\section*{Model and conventions}

A free layer has volume $V$, magnetisation $M_s$ and uniform direction $\mathbf m$, with $|\mathbf m|=1$. Its energy density is
\begin{equation}
E=\mu_0M_s\left(\tfrac12 M_{\rm eff}m_z^2-\tfrac12 H_k m_x^2\right),\qquad M_{\rm eff},H_k>0 .
\end{equation}
The polariser points along $\hat{\mathbf z}$, the disk normal. Here $\gamma>0$, $e>0$, $\alpha$ is the Gilbert damping, and $I>0$ drives $\mathbf m$ towards $+\hat{\mathbf z}$. The spin-transfer efficiency $\eta$ is independent of angle. Field-like torque, temperature and applied field are set to zero. The equation of motion is
\begin{equation}
\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\dot{\mathbf m}-\gamma\mu_0 a\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}),
\label{llg}
\end{equation}
with $\mathbf H=H_km_x\hat{\mathbf x}-M_{\rm eff}m_z\hat{\mathbf z}$. The current delivers angular momentum at the rate $\eta\hbar I/(2e)$ to a layer whose angular momentum is $M_sV/\gamma$, so
\begin{equation}
a=\frac{\hbar\eta I}{2e\mu_0M_sV}.
\label{a}
\end{equation}

\section*{Problem 1: equations for the angle and the tilt}

Let $\varphi$ be the in-plane angle from the easy axis $x$, counted clockwise seen from $+z$. Find the equations for $\varphi$ and $m_z$.

\textbf{Solution.} Insert $\mathbf m=(\sqrt{1-m_z^2}\cos\varphi,\,-\sqrt{1-m_z^2}\sin\varphi,\,m_z)$ into \eqref{llg}. The $z$ component gives
\begin{equation}
\dot m_z=(1-m_z^2)\left[\gamma\mu_0(a-H_k\sin\varphi\cos\varphi)-\alpha\dot\varphi\right].
\label{mz}
\end{equation}
The combination $-(m_x\dot m_y-m_y\dot m_x)=(1-m_z^2)\dot\varphi$ gives
\begin{equation}
\dot\varphi=\gamma\mu_0m_z(M_{\rm eff}+H_k\cos^2\varphi)+\frac{\alpha\dot m_z}{1-m_z^2}.
\label{phi}
\end{equation}

\section*{Problem 2: reduction for $H_k\ll M_{\rm eff}$}

Reduce the two equations to one equation for $\psi=2\varphi$.

\textbf{Solution.} Define
\begin{equation}
\varepsilon=\sqrt{\frac{H_k}{M_{\rm eff}}},\quad \tau=\gamma\mu_0\sqrt{H_kM_{\rm eff}}\;t,\quad m_z=\varepsilon n,\quad \beta=\frac{\alpha}{\varepsilon},\quad i=\frac{2a}{H_k}.
\end{equation}
With primes for $d/d\tau$, \eqref{mz} and \eqref{phi} become
\begin{align}
n'&=(1-\varepsilon^2n^2)\left[\tfrac12(i-\sin2\varphi)-\beta\varphi'\right],\\
\varphi'&=n(1+\varepsilon^2\cos^2\varphi)+\frac{\varepsilon^2\beta n'}{1-\varepsilon^2n^2}.
\end{align}
Let $\varepsilon\to0$ at fixed $i$, $\beta$ and $n$. Then $\varphi'=n$, and
\begin{equation}
\psi''+\beta\psi'+\sin\psi=i .
\label{pend}
\end{equation}
The following problems use this limit.

\section*{Problem 3: starting current}

The current is raised slowly from zero with $\mathbf m$ at rest. When does precession start?

\textbf{Solution.} For $0\le i<1$ there is a rest state $\psi_0=\arcsin i$. A small deviation obeys $\delta''+\beta\delta'+\cos\psi_0\,\delta=0$ with $\cos\psi_0>0$, so the state is stable. For $i>1$ there is no rest state. Wherever $\psi'=0$, one then has $\psi''=i-\sin\psi>0$, so forward motion cannot stop. Precession starts at $i=1$, that is $a=H_k/2$. By \eqref{a},
\begin{equation}
I_s=\frac{e\mu_0M_sVH_k}{\hbar\eta}.
\label{is}
\end{equation}

\section*{Problem 4: return current at weak damping}

The layer precesses and the current is lowered slowly. Find the current $I_r$ at which precession stops, to leading order in $\beta$.

\textbf{Solution.} Let $v=\psi'$ and $W=\tfrac12v^2-\cos\psi$. Equation \eqref{pend} gives $dW/d\psi=i-\beta v$. Put $i=\kappa\beta$ with $\kappa$ fixed and $\beta\to0$. Then $W$ is constant within a turn of $\psi$ to leading order, and its change per turn is
\begin{equation}
\Delta W=\beta\left[2\pi\kappa-J(W)\right],\qquad J(W)=\int_{-\pi}^{\pi}\sqrt{2(W+\cos\psi)}\,d\psi .
\end{equation}
Passing the barrier at $\psi=\pi$ requires $W>1$. There $J$ increases with $W$, starting from
\begin{equation}
J(1)=\int_{-\pi}^{\pi}2\cos\frac{\psi}{2}\,d\psi=8 .
\end{equation}
A steady turn, $J(W)=2\pi\kappa$, therefore needs $\kappa>4/\pi$. Below this value each turn loses energy until the barrier stops the motion. Hence $i_r=4\beta/\pi$. Since $I=iI_s$,
\begin{equation}
I_r=\frac{4e\mu_0M_sV\alpha}{\pi\hbar\eta}\sqrt{H_kM_{\rm eff}}\qquad(\varepsilon\to0,\ \text{then}\ \beta\to0).
\label{ir}
\end{equation}

\section*{Problem 5: where the hysteresis closes}

Expressions \eqref{is} and \eqref{ir} become equal at $\beta=\pi/4$, which is not small. Use \eqref{pend} at finite $\beta$ to enclose the value $\beta_c$ above which running and rest states no longer coexist.

\textbf{Solution.} Put $x=\psi-\pi/2$. A running state is a positive solution $v(x)$ of period $2\pi$ of
\begin{equation}
v\frac{dv}{dx}=i-\cos x-\beta v .
\label{vx}
\end{equation}

\emph{Lower bound.} For $b>\beta$ take $w=b\sin\frac x2\left(1-\cos\frac x2\right)$ on $[0,2\pi]$. Then
\begin{equation}
w\frac{dw}{dx}+bw=\frac{b^2}{2}\sin^3\frac x2\left(3-2\cos\frac x2\right).
\end{equation}
This is at most $1-\cos x=2\sin^2\frac x2$ if $b^2\sin\frac x2(3-2\cos\frac x2)\le4$. The maximum of the trigonometric factor lies at $\cos\frac x2=c_-=(3-\sqrt{41})/8$, so the condition is $b\le\beta_-$ with
\begin{equation}
\beta_-=\frac{2}{\left[\sqrt{1-c_-^2}\,(3-2c_-)\right]^{1/2}} .
\end{equation}
Its value is 1.07.

Let $\beta<b\le\beta_-$ and $i=1$, and start a solution at $v(0)>0$. At a first contact $v=w$ inside the interval, \eqref{vx} would give $dv/dx>dw/dx$, which contradicts an approach from above. So $v>w$ there. Also $dv/dx\ge-\beta$, whereas $w$ falls to zero at $2\pi$ with slope $-b$. Hence $v(2\pi)\ge\delta$ for some $\delta>0$ independent of $v(0)$.

The solution with $v(0)=\delta/2$ thus ends higher than it began. By continuity it still does so for $i$ slightly below 1. A solution with sufficiently large $v(0)$ ends lower, because $dv/dx<0$ for $v>2/\beta$. A value in between repeats itself, which is a running state at $i<1$. It coexists with the rest state, so $\beta_c\ge\beta_-$.

\emph{Upper bound.} Take $u=\frac8\beta\sin^2r\cos r$ with $r=x/4$. Direct differentiation shows that $u\,du/dx\ge1-\cos x-\beta u$ holds if
\begin{equation}
\beta^2\ge G(r)=\frac{2\sin r\,(1-3\cos^2r)}{1-\cos r},\qquad 0<r\le\frac{\pi}{2}.
\end{equation}
The maximum of $G$ lies at $\cos r=c_+$, the root of $6c^3-3c^2-6c+1=0$ in $0<c<1/\sqrt3$. It gives
\begin{equation}
\beta_+=\left[2(1-3c_+^2)\sqrt{\frac{1+c_+}{1-c_+}}\,\right]^{1/2}.
\end{equation}
Its value is 1.47.

Suppose that $\beta\ge\beta_+$ and that a running state exists at some $i\le1$. Then $D=(v^2-u^2)/2$ obeys $dD/dx\le-\beta(v-u)$, and $D(0)=D(2\pi)=v(0)^2/2>0$. On the last stretch with $D>0$ before $x=2\pi$, $D$ decreases. If the stretch begins at a zero of $D$, then $D$ cannot be positive on it. If it begins at $x=0$, then $D(2\pi)<D(0)$. Both are contradictions, so
\begin{equation}
\beta_-\le\beta_c\le\beta_+ .
\end{equation}

Because $\pi/4<\beta_-$, the condition $\alpha<\frac{\pi}{4}\sqrt{H_k/M_{\rm eff}}$ is sufficient for hysteresis, but equality does not mark its closing. The closing condition is $\alpha=\beta_c\sqrt{H_k/M_{\rm eff}}$.

\section*{Problem 6: a near-circular disk}

A model disk has diameter 80 nm and thickness 2 nm. Assumed parameters are $M_s=$ 10⁶ A/m, $M_{\rm eff}=$ 8 × 10⁵ A/m, $\alpha=$ 0.05 and $\eta=$ 0.4. (a) Find $I_s$ and the leading-order $I_r$ for an elliptical disk of the same volume with an assumed $H_k=$ 4 × 10⁴ A/m. (b) The shape is made more circular, which lowers $H_k$ while the other parameters stay fixed. Where does the hysteresis close, and at what current?

\textbf{Solution.} (a) Here $\beta=$ 0.224. Equations \eqref{is} and \eqref{ir} give $I_s=$ 1.92 mA and $I_r=$ 0.546 mA. Between these currents the layer can rest or precess, depending on its history.

(b) Since $I_s\propto H_k$ and $I_r\propto\sqrt{H_k}$, lowering $H_k$ raises the ratio $I_r/I_s$. At closing, Problem 5 replaces \eqref{ir} and gives
\begin{equation}
\frac{\alpha^2M_{\rm eff}}{\beta_+^2}\le H_{k,c}\le\frac{\alpha^2M_{\rm eff}}{\beta_-^2}.
\end{equation}
The closing anisotropy field lies between 922 A/m and 1740 A/m. Equating the weak-damping expressions would have given $16\alpha^2M_{\rm eff}/\pi^2=$ 3240 A/m, where the hysteresis is still open.

At closing the start and return currents coincide at $I_s(H_{k,c})$, which lies between 0.0442 mA and 0.0836 mA. For $H_k$ below the lower bound, precession starts and stops at the same current \eqref{is}.

The starting current falls more steeply than the weak-damping return current as $H_k$ is lowered, and the two lines cross at 3240 A/m. They show \eqref{is} and \eqref{ir} against $H_k$ at fixed volume (diameter 80 nm, thickness 2 nm), with $M_s=$ 10⁶ A/m, $M_{\rm eff}=$ 8 × 10⁵ A/m, $\alpha=$ 0.05 and $\eta=$ 0.4. The hysteresis closes only at a lower field, between the two marked bounds, where \eqref{ir} no longer gives the return current.

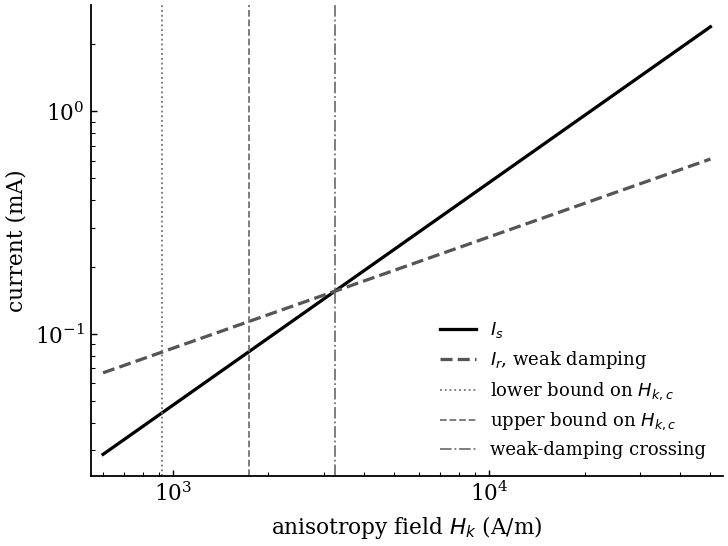

